\section*{Wrong attempt: the stage count reached here is wrong}

I want a 5 V drain supply for a NOR flash array from $V_{DD}=1.8$ V at a load of $I_{out}=5$ mA, with the number of pump stages that draws the least supply current. My model pump has $N$ equal capacitors $C$ and $N+1$ ideal switches in a chain from $V_{DD}$ to the output. Neighbouring bottom plates are driven in opposite phases between 0 and $V_{DD}$ at frequency $f$, by drivers fed from the same supply. Each bottom plate has a parasitic capacitance $\alpha C$ to ground, with an assumed $\alpha=0.15$. Top-plate parasitics are zero, every charge transfer is complete, and a large reservoir holds $V_{out}$ constant.

In the steady state the charge $q=I_{out}/f$ passes each switch once per period. Let $U_k$ be the voltage across capacitor $k$ just after it has been charged. It then gives away $q$ with its bottom plate at $V_{DD}$, so
\begin{equation}
U_1=V_{DD},\qquad U_{k+1}=U_k-\frac{q}{C}+V_{DD},\qquad V_{out}=U_N-\frac{q}{C}+V_{DD}.
\end{equation}
Adding up the steps gives
\begin{equation}
V_{out}=(N+1)V_{DD}-\frac{N I_{out}}{fC}.
\end{equation}
With $v=V_{out}/V_{DD}$ and $m=v-1$, the capacitor needed for the fixed load is
\begin{equation}
C=\frac{I_{out}}{fV_{DD}}\,\frac{N}{N-m},\qquad N>m.
\label{eq:cap}
\end{equation}

Per period the supply delivers $q$ through the input switch. Each of the $N$ drivers takes another $q$ from it while its capacitor passes charge on, and $\alpha C V_{DD}$ to raise the parasitic. The charge returned in the low phase goes to ground. Hence $I_{in}=(N+1)I_{out}+N\alpha fCV_{DD}$, and inserting $C$ removes the frequency:
\begin{equation}
g(N)\equiv\frac{I_{in}}{I_{out}}=N+1+\frac{\alpha N^2}{N-m}.
\label{eq:g}
\end{equation}

I treat $N$ as continuous. Since $N^2/(N-m)=N+m+m^2/(N-m)$,
\begin{equation}
g'(N)=1+\alpha-\frac{\alpha m^2}{(N-m)^2}.
\label{eq:slope}
\end{equation}
The zero with $N>m$ is
\begin{equation}
N^*=m(1+s),\qquad s=\sqrt{\frac{\alpha}{1+\alpha}}.
\label{eq:nstar}
\end{equation}
Here $m=1.78$ and $s=0.361$, so $N^*=2.42$. The nearest integer is 2, and I write
\begin{equation}
N_{best}=\mathrm{round}(N^*)=2\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The wrong answer is therefore a two-stage pump, with $I_{in}=28.5$ mA put forward as the least current of any whole number of stages.

\section*{The symptom}

If two stages gave the least current, adding a stage could not lower it. I put $N=3$ into (\ref{eq:g}), with the capacitor resized by (\ref{eq:cap}) for the same load, and get $25.5$ mA. That is less than the supposed minimum.

\section*{The faulty line}

The fault is (\ref{eq:wrong}). Equations (\ref{eq:g}) to (\ref{eq:nstar}) stand. Rounding asks which integer lies closer to $N^*$, whereas the task asks which integer has the smaller $g$. The two questions have the same answer if $g$ is symmetric about $N^*$, and this $g$ is not: it diverges as $N$ falls towards $m$ and grows linearly for large $N$. I never compared $g(2)$ with $g(3)$.

The supply current climbs steeply to the left of $N^*$ and more gently to the right, so the point for three stages lies below the one for two, although two is nearer to $N^*$. The curve shows $g(N)I_{out}$ from (\ref{eq:g}) for continuous $N$, and the points mark whole numbers of stages. Held fixed are $V_{DD}=1.8$ V, $V_{out}=5$ V, $I_{out}=5$ mA and $\alpha=0.15$, with $C$ resized by (\ref{eq:cap}) at each $N$.

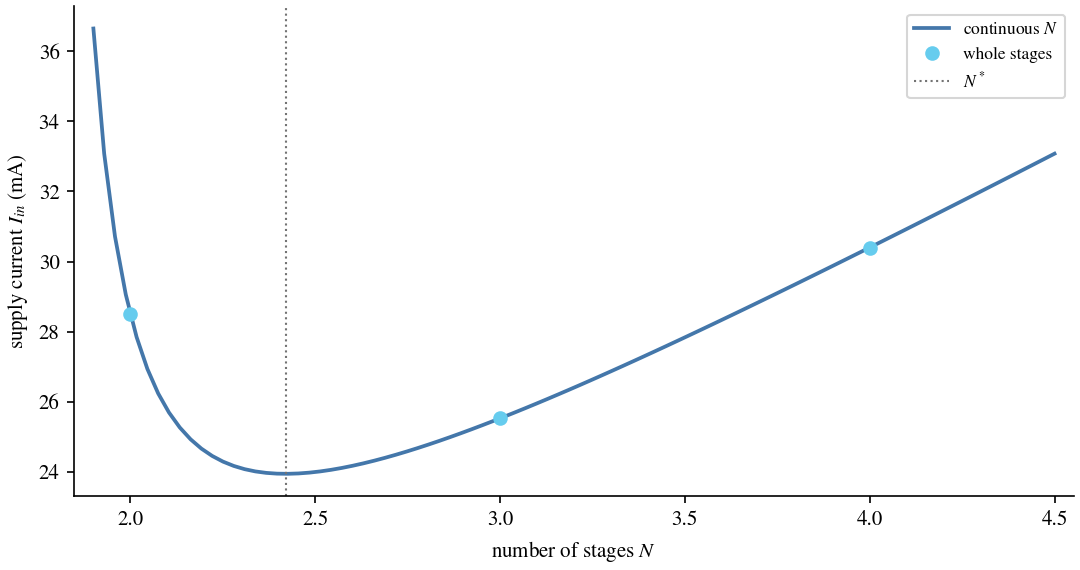

\section*{The mended derivation}

I start again from (\ref{eq:g}). Differentiating (\ref{eq:slope}) once more gives
\begin{equation}
g''(N)=\frac{2\alpha m^2}{(N-m)^3}>0\qquad (N>m),
\end{equation}
so the stationary point is the minimum over continuous $N$. To find its value I use $\alpha=s^2/(1-s^2)$ and $N^*-m=ms$:
\begin{equation}
g(N^*)=1+m(1+s)+\frac{s^2}{1-s^2}\,\frac{m(1+s)^2}{s}
=1+(v-1)\,\frac{1+s}{1-s}.
\label{eq:floor}
\end{equation}
This is a lower bound for every permitted integer. In the present case it corresponds to $23.9$ mA.

Because $g$ falls up to $N^*$ and rises beyond it, the best integer is one of the two that enclose $N^*$. Call them $n$ and $n+1$, with $n>m$ so that both can deliver the output voltage. Their difference is
\begin{equation}
g(n+1)-g(n)=1+\alpha-\frac{\alpha m^2}{(n-m)(n+1-m)}.
\end{equation}
The larger number of stages wins when this is negative. Dividing by $1+\alpha$ turns the condition into
\begin{equation}
N^*-m=ms>\sqrt{(n-m)(n+1-m)}.
\label{eq:rule}
\end{equation}
The threshold is the geometric mean of the two distances from $m$. Rounding to the nearest integer uses their arithmetic mean instead. For two different positive numbers the arithmetic mean is the larger, so when rounding picks the wrong neighbour, it picks one stage too few.

For $n=2$ the left side of (\ref{eq:rule}) is $0.642$. The geometric mean is $0.521$ and the arithmetic mean is $0.722$. The left side lies between them, so rounding goes down although the supply current calls for going up. The mended answer is
\begin{equation}
N_{best}=3,\qquad I_{in}=25.5\ \mathrm{mA}.
\end{equation}

\section*{The size of the error}

I split the supply current into the transfer term $(N+1)I_{out}$ and the parasitic term $\alpha N^2I_{out}/(N-m)$:

\begin{center}
\begin{tabular}{cccc}
$N$ & transfer (mA) & parasitic (mA) & $I_{in}$ (mA)\\
\hline
2 & 15.0 & 13.5 & 28.5\\
3 & 20.0 & 5.52 & 25.5
\end{tabular}
\end{center}

The third stage costs one more $I_{out}$ in the transfer term and saves $7.98$ mA in the parasitic term. The slip therefore wastes
\begin{equation}
\Delta I_{in}=[g(2)-g(3)]\,I_{out}=2.98\ \mathrm{mA},
\end{equation}
which is $11.7$\% of the correct supply current, or $5.36$ mW drawn from the supply.

The saving comes from the capacitors. By (\ref{eq:cap}) the total pump capacitance $NC$ is proportional to $N^2/(N-m)$ at fixed $f$. The two-stage pump needs $2.44$ times the total capacitance of the three-stage pump, because its unloaded output $3V_{DD}$ leaves a drop of just $0.40$ V for delivering the load.

The result depends on the assumed $\alpha$, so I also work out where the slip does harm at this voltage ratio. Setting $g(2)=g(3)$ gives $\alpha=0.0940$, and setting $N^*=5/2$ gives $\alpha=0.198$. Between these two values rounding returns two stages while three draw less current. The load current cancels from both limits, so a different load changes the wasted milliamperes in proportion and leaves the choice of $N$ as it is.